# Ground-state QED density functional theory: the photon coordinate and the harmonic cavity model

## Model, conventions and statements

Consider $N$ conduction electrons of effective mass $m$ in a parabolic AlGaAs quantum well. The well lies in a microcavity of which one mode, of frequency $\omega>0$, is retained. The growth direction is $z$. In the derivations $\hbar=m=1$. The mode is described by a coordinate $q$ and momentum $p$ with $[q,p]=i$, and the Hamiltonian is taken in the dipole form

$$
H[v,j]=T+W+\sum_{i=1}^N v(\mathbf r_i)+\tfrac12\left[p^2+(\omega q-\boldsymbol\lambda\cdot\mathbf R)^2\right]+\frac{j}{\omega}\,q,\qquad \mathbf R=\sum_{i=1}^N\mathbf r_i. \tag{1}
$$

Here $T$ is the kinetic energy, $W$ the electron-electron interaction, $v$ a scalar potential and $j$ a static real number that drives the mode. The vector $\boldsymbol\lambda$ contains the polarisation and the coupling strength, and its sign absorbs the sign of the electron charge. The quantities $N$, $W$, $\omega$ and $\boldsymbol\lambda$ are held fixed while $v$ and $j$ may vary. The density $n(\mathbf r)$ integrates to $N$, so that $\langle\mathbf R\rangle=\int\mathbf r\,n(\mathbf r)\,d^3r$. Angle brackets denote the ground-state mean.

Three statements will be derived, twice each.

**Mapping.** The pair $(n,\langle q\rangle)$ of a ground state fixes $j$, and fixes $v$ up to an additive constant.

**Photon coordinate.** For any interaction $W$ that depends on the electron coordinates,

$$
\langle q\rangle=\frac{\boldsymbol\lambda\cdot\langle\mathbf R\rangle}{\omega}-\frac{j}{\omega^3}. \tag{2}
$$

**Harmonic cavity model.** Let $\boldsymbol\lambda=\lambda\hat{\mathbf z}$, $j=0$ and $v=\tfrac12\omega_0^2z^2+v_\parallel(x,y)$ with $\omega_0>0$, and let $W$ be unchanged when all electrons are displaced together along $z$. Relative to $\lambda=0$, the ground-state energy shifts by

$$
\Delta E=\tfrac12\left[\sqrt{(\omega+\omega_0)^2+N\lambda^2}-\omega-\omega_0\right], \tag{3}
$$

whatever the form of $W$ within this class.

For the harmonic model define

$$
Q=\frac{1}{\sqrt N}\sum_i z_i,\qquad P=\frac{1}{\sqrt N}\sum_i p_{z,i},\qquad g=\sqrt N\,\lambda .
$$

Then $[Q,P]=i$ and $\lambda R_z=gQ$. The part of the potential energy that contains $Q$ or $q$ is $\tfrac12\sum_{ab}x_aK_{ab}x_b$, with $x=(Q,q)$ and

$$
K=\begin{pmatrix}\omega_0^2+g^2&-\omega g\\-\omega g&\omega^2\end{pmatrix},\qquad \det K=\omega^2\omega_0^2. \tag{4}
$$

## First derivation: variational principle, force balance, normal modes

### The mapping

Let $\Psi$ be a ground state of $H[v,j]$ with energy $E$, and $\Psi'$ a ground state of $H[v',j']$ with energy $E'$. Suppose that both have the same $n$ and the same $\langle q\rangle$. Using each state as a trial state for the other Hamiltonian gives

$$
E\le E'+\int (v-v')\,n\,d^3r+\frac{j-j'}{\omega}\langle q\rangle,
$$

$$
E'\le E-\int (v-v')\,n\,d^3r-\frac{j-j'}{\omega}\langle q\rangle .
$$

The sum of the two lines is $E+E'\le E+E'$. Since the sum holds with equality, each line does too. Hence $\Psi'$ attains the minimum of $H[v,j]$ and is also one of its ground states. Subtracting the two eigenvalue equations for $\Psi'$ leaves

$$
\left[\sum_i\bigl(v(\mathbf r_i)-v'(\mathbf r_i)\bigr)+\frac{j-j'}{\omega}\,q\right]\Psi'=(E-E')\Psi'. \tag{5}
$$

Take $\Psi'$ to be nonzero almost everywhere. The bracket is then constant almost everywhere. Varying $q$ at fixed electron positions gives $j=j'$. Varying one electron position with the others fixed then gives $v-v'=\text{constant}$. This proves the mapping, and no assumption about degeneracy has entered.

### The photon coordinate

In an eigenstate the mean of the commutator of $H$ with $p$ vanishes. Of the terms in (1), those that contain $q$ fail to commute with $p$, and

$$
i[H,p]=-\frac{\partial H}{\partial q}=-\omega(\omega q-\boldsymbol\lambda\cdot\mathbf R)-\frac{j}{\omega}.
$$

Taking the mean gives the static force balance of the mode,

$$
\omega^2\langle q\rangle-\omega\,\boldsymbol\lambda\cdot\langle\mathbf R\rangle+\frac{j}{\omega}=0 .
$$

Division by $\omega^2$ yields (2). The interaction drops out because it commutes with $p$.

### The harmonic energy shift

Apply an orthogonal transformation to $(z_1,\dots,z_N)$ whose first new coordinate is $Q$, and call the remaining $N-1$ coordinates $\xi$. Orthogonality preserves the form of the kinetic energy and of the sum of squares:

$$
\sum_i p_{z,i}^2=P^2+\sum_\alpha p_{\xi_\alpha}^2,\qquad \sum_i z_i^2=Q^2+\sum_\alpha\xi_\alpha^2 .
$$

A common displacement along $z$ changes $Q$ and leaves all $\xi_\alpha$ fixed, so $W$ does not depend on $Q$. The Hamiltonian separates into

$$
H=H_{\rm int}(\xi,x_i,y_i)+h,\qquad h=\tfrac12(P^2+p^2)+\tfrac12\sum_{ab}x_aK_{ab}x_b, \tag{6}
$$

where the interaction and the in-plane potential are in $H_{\rm int}$, which does not contain $\lambda$. Since $Q$ is symmetric under exchange of electrons, the antisymmetry requirement falls on the internal factor. The ground state of $h$ is therefore admissible at every $\lambda$.

The symmetric matrix $K$ is positive definite, because its determinant and trace are positive. Let its eigenvalues be $\Omega_+^2$ and $\Omega_-^2$. Rotation to its eigenvectors turns $h$ into two independent oscillators with ground energy $\tfrac12(\Omega_++\Omega_-)$. The sum follows without solving for the separate frequencies:

$$
(\Omega_++\Omega_-)^2=\operatorname{tr}K+2\sqrt{\det K}
=\omega_0^2+g^2+\omega^2+2\omega\omega_0=(\omega+\omega_0)^2+g^2. \tag{7}
$$

At $\lambda=0$ the oscillator energy is $\tfrac12(\omega+\omega_0)$ and the internal energy is the same. Subtraction, with $g^2=N\lambda^2$, gives (3).

## Second derivation: translation, static response, coupling integration

This route uses derivatives of the ground energy. If $E(\mu)$ is differentiable in a parameter $\mu$, the Hellmann-Feynman theorem gives $dE/d\mu=\langle\partial H/\partial\mu\rangle$.

### Removing the source gives the photon coordinate

Substitute $q=s-j/\omega^3$ in (1). The momentum is unchanged, and expansion of the square gives

$$
\tfrac12\left(\omega s-\frac{j}{\omega^2}-\boldsymbol\lambda\cdot\mathbf R\right)^2+\frac{j}{\omega}\left(s-\frac{j}{\omega^3}\right)
=\tfrac12(\omega s-\boldsymbol\lambda\cdot\mathbf R)^2+\frac{j}{\omega^2}\boldsymbol\lambda\cdot\mathbf R-\frac{j^2}{2\omega^4}.
$$

The source has become a uniform force on the electrons plus a constant. The ground energies therefore obey

$$
E[v,j]=E[u,0]-\frac{j^2}{2\omega^4},\qquad u(\mathbf r)=v(\mathbf r)+\frac{j}{\omega^2}\boldsymbol\lambda\cdot\mathbf r. \tag{8}
$$

Differentiate both sides with respect to $j$ at fixed $v$. On the left, (1) gives $\langle q\rangle/\omega$. On the right, $j$ enters through $u$ and through the constant. The translation leaves the electron coordinates alone, so $\langle\mathbf R\rangle$ is the same in both pictures. The result is

$$
\frac{\langle q\rangle}{\omega}=\frac{\boldsymbol\lambda\cdot\langle\mathbf R\rangle}{\omega^2}-\frac{j}{\omega^4},
$$

which is (2) after multiplication by $\omega$.

### The mapping from the sign of the static response

Equation (2) can be solved for the source:

$$
j=\omega^2\,\boldsymbol\lambda\cdot\int\mathbf r\,n(\mathbf r)\,d^3r-\omega^3\langle q\rangle. \tag{9}
$$

Thus $(n,\langle q\rangle)$ gives $j$ explicitly. It remains to fix $v$.

Suppose that $v_0$ and $v_1$ lead to the same pair. By (9) they go with the same $j$. Put $w=v_1-v_0$ and $\hat w=\sum_i w(\mathbf r_i)$, and follow the ground state $\Psi_s$ of $H[v_0+sw,j]$ for $0\le s\le1$. Let $n_s$ be its density and $E(s)$ its energy. First- and second-order perturbation theory give

$$
E'(s)=\int w\,n_s\,d^3r,\qquad
E''(s)=-2\sum_{k\ne0}\frac{|\langle k_s|\hat w|\Psi_s\rangle|^2}{E_k(s)-E(s)}\le0, \tag{10}
$$

where $k_s$ labels the excited states at $s$. Since $n_0=n_1$,

$$
\int_0^1E''(s)\,ds=E'(1)-E'(0)=\int w\,(n_1-n_0)\,d^3r=0 .
$$

A continuous function that is nowhere positive and integrates to zero vanishes throughout the interval. At $s=0$ all matrix elements in (10) are therefore zero, so that $\hat w\Psi_0$ is proportional to $\Psi_0$. With $\Psi_0$ nonzero almost everywhere, $\hat w$ is constant, and hence $w$ is constant. This completes the mapping.

### The energy shift from equations of motion

Return to the harmonic model at $j=0$, now without separating the wavefunction. Let $\Pi=(P,p)$. Since $W$ and $v_\parallel$ commute with $P$,

$$
[x_a,H]=i\Pi_a,\qquad [\Pi_a,H]=-i\sum_bK_{ab}x_b. \tag{11}
$$

Let $|k\rangle$ run over a complete set of eigenstates of the full interacting system, with excitation energies $\omega_k=E_k-E_0$, and write $X_a^k=\langle0|x_a|k\rangle$. The double commutator $[[x_a,H],H]=\sum_bK_{ab}x_b$, taken between $\langle0|$ and $|k\rangle$, gives

$$
\omega_k^2X_a^k=\sum_bK_{ab}X_b^k. \tag{12}
$$

Since $\det K\ne0$, the elements with $\omega_k=0$ vanish, including the means $\langle x_a\rangle$. The ground-state mean of $[[x_a,H],x_c]=\delta_{ac}$ gives the sum rule

$$
\sum_k2\omega_k\operatorname{Re}\left(X_a^kX_c^{k*}\right)=\delta_{ac}. \tag{13}
$$

Define, for real $\nu$ and with the sum over $\omega_k>0$,

$$
G_{ac}(\nu)=\sum_k\frac{2\omega_k\operatorname{Re}(X_a^kX_c^{k*})}{\omega_k^2+\nu^2}.
$$

Multiplication by $K+\nu^2$ cancels the denominator through (12), and (13) then gives $(K+\nu^2)G=1$. Hence $G(\nu)=(K+\nu^2)^{-1}$. Since $\int_0^\infty 2\omega_k\,d\nu/(\omega_k^2+\nu^2)=\pi$, the second moments are

$$
\langle x_ax_c\rangle=\frac1\pi\int_0^\infty\left[(K+\nu^2)^{-1}\right]_{ac}d\nu. \tag{14}
$$

The coupling enters $H$ through $K$. The Hellmann-Feynman theorem and (14) give

$$
\frac{dE}{dg}=\frac12\sum_{ac}\frac{\partial K_{ac}}{\partial g}\langle x_ax_c\rangle
=\frac1{2\pi}\int_0^\infty\operatorname{tr}\left[(K+\nu^2)^{-1}\frac{\partial K}{\partial g}\right]d\nu .
$$

Inverting the two-by-two matrix,

$$
\operatorname{tr}\left[(K+\nu^2)^{-1}\frac{\partial K}{\partial g}\right]
=\frac{2g(\omega^2+\nu^2)-2g\omega^2}{\det(K+\nu^2)}
=\frac{2g\nu^2}{\nu^4+(\omega^2+\omega_0^2+g^2)\nu^2+\omega^2\omega_0^2}. \tag{15}
$$

Put $C=\omega\omega_0$ and $S^2=(\omega+\omega_0)^2+g^2$ with $S>0$. Division of numerator and denominator by $\nu^2$ turns the required integral into

$$
I=\int_0^\infty\frac{d\nu}{(\nu-C/\nu)^2+S^2}.
$$

The variable $y=\nu-C/\nu$ runs from $-\infty$ to $\infty$. Its inverse is $\nu=\tfrac12(y+\sqrt{y^2+4C})$, so $d\nu=\tfrac12(1+y/\sqrt{y^2+4C})\,dy$. The odd part integrates to zero, and

$$
I=\frac12\int_{-\infty}^{\infty}\frac{dy}{y^2+S^2}=\frac{\pi}{2S}. \tag{16}
$$

Therefore

$$
\frac{dE}{dg}=\frac g\pi\,I=\frac{g}{2\sqrt{(\omega+\omega_0)^2+g^2}} .
$$

Integration from $0$ to $\sqrt N\,\lambda$ gives (3). The interaction is absent from the result because it is absent from (11).

## Consequences

**Kohn-Sham source.** Suppose that $N$ non-interacting electrons and an uncoupled mode of the same frequency, driven by $j_s$, reproduce $n$ and $\langle q\rangle$. For the uncoupled mode, (2) reads $\langle q\rangle=-j_s/\omega^3$. Equating this to the coupled value gives

$$
j_s=j-\omega^2\,\boldsymbol\lambda\cdot\int\mathbf r\,n(\mathbf r)\,d^3r .
$$

The effective source is thus an explicit functional of the density.

**Harmonic model with a source.** For $j\ne0$, (8) adds the force term $j\lambda z/\omega^2$ to the well. Completing the square moves the minimum to $z=-j\lambda/(\omega^2\omega_0^2)$ and lowers the energy by $j^2\lambda^2/(2\omega^4\omega_0^2)$ per electron. The accompanying displacement of $\lambda R_z$ is absorbed by a translation of $s$. Hence

$$
E(j)-E(0)=-\frac{j^2}{2\omega^4}-\frac{N\lambda^2j^2}{2\omega^4\omega_0^2}. \tag{17}
$$

The first term is also present at $\lambda=0$. At equal $j$, the shift due to coupling is therefore (3) plus the last term of (17).

**A model well in numbers.** With $\hbar$ and $m$ restored, the well is $\tfrac12m\omega_0^2z^2$, $[q,p]=i\hbar$ and $g^2=N\lambda^2/m$, and (3) acquires a factor $\hbar$. Take a mode that is uniform over a cavity of length $L$ and area $A$ with relative permittivity $\varepsilon_r$. The model coupling is $\lambda=e/\sqrt{\varepsilon_0\varepsilon_rAL}$. With the sheet density $n_s=N/A$,

$$
g^2=\frac{n_se^2}{\varepsilon_0\varepsilon_rmL},\qquad
\Delta E=\frac\hbar2\left[\sqrt{(\omega+\omega_0)^2+g^2}-\omega-\omega_0\right]. \tag{18}
$$

At fixed $n_s$ and $L$ the total shift does not depend on the area.

All parameters of this example are assumed:

| Parameter | Assumed value |
|---|---|
| Effective mass $m$ | 0.07 $m_e$ |
| Relative permittivity $\varepsilon_r$ | 12 |
| Well quantum $\hbar\omega_0$ | 10 meV |
| Cavity quantum $\hbar\omega$ | 10 meV |
| Sheet density $n_s$ | 2 × 10¹¹ cm$^{-2}$ |
| Cavity length $L$ | 1000 nm |
| Side of the square area $A$ | 3000 nm |

They give $\hbar g=$ 1.81 meV and $\Delta E=$ 0.0410 meV. As in (7), $(\Omega_+-\Omega_-)^2=\operatorname{tr}K-2\sqrt{\det K}=(\omega-\omega_0)^2+g^2$. The two normal-mode quanta are therefore 9.14 meV and 10.9 meV. At the chosen resonance $\omega=\omega_0$ they differ by $\hbar g$.

The ground-state shift falls smoothly as the cavity quantum increases, without a peak at the resonance $\omega=\omega_0$. The curves show $\Delta E$ from (18) for three sheet densities, with the well quantum fixed at 10 meV, the cavity length at 1000 nm, and $m$ and $\varepsilon_r$ as in the table. At each cavity quantum, a higher density gives a larger shift.

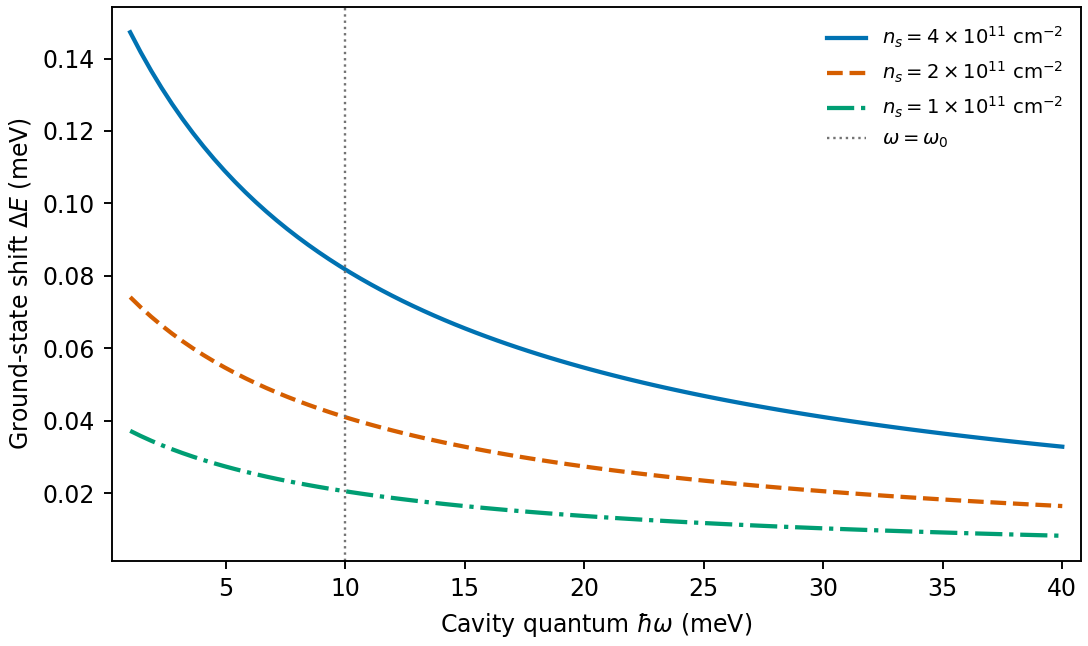

Now centre the well at an assumed position $z=a$ with $a=$ 1 nm, and keep $j=0$. By (2), $\langle\omega q-\lambda R_z\rangle=0$, so the mode exerts no mean force on the electrons. The interaction exerts no net force along $z$, and the balance of total momentum gives $\langle R_z\rangle=Na$. The mean photon coordinate is then $\lambda Na/\omega$. In units of the zero-point width $\sqrt{\hbar/(2\omega)}$ of the uncoupled mode, it equals 3.30.

## What each route assumes

Both routes start from (1): one retained mode, the dipole form including the term quadratic in $\boldsymbol\lambda\cdot\mathbf R$, and static $v$ and $j$. Both assume normalisable ground states with finite means of the operators used. Both mapping proofs take the ground-state wavefunction to be nonzero almost everywhere. For (3), both need a well that is parabolic along the polarisation, an in-plane potential independent of $z$, and an interaction invariant under common displacement along $z$.

| Step | First route | Second route |
|---|---|---|
| Mapping | Variational principle; each ground state has a finite mean energy in the other Hamiltonian; degeneracy allowed | Equation (2); a non-degenerate ground state with a gap along the path from $v_0$ to $v_1$; continuous $E''(s)$ |
| Photon coordinate | Vanishing mean of $[H,p]$ in an eigenstate | Translation of $q$; ground energy differentiable in $j$ |
| Harmonic shift | Separation of $Q$ from the internal coordinates; diagonalisation of $K$ | Complete set of eigenstates; convergent sum rule; ground energy differentiable in $g$ |

The force-balance proof of (2) applies to every eigenstate that meets its conditions on finite means. The second proof, as given, concerns the ground state. In return, the second route gives the source explicitly through (9) and the second moments through (14), without constructing a wavefunction.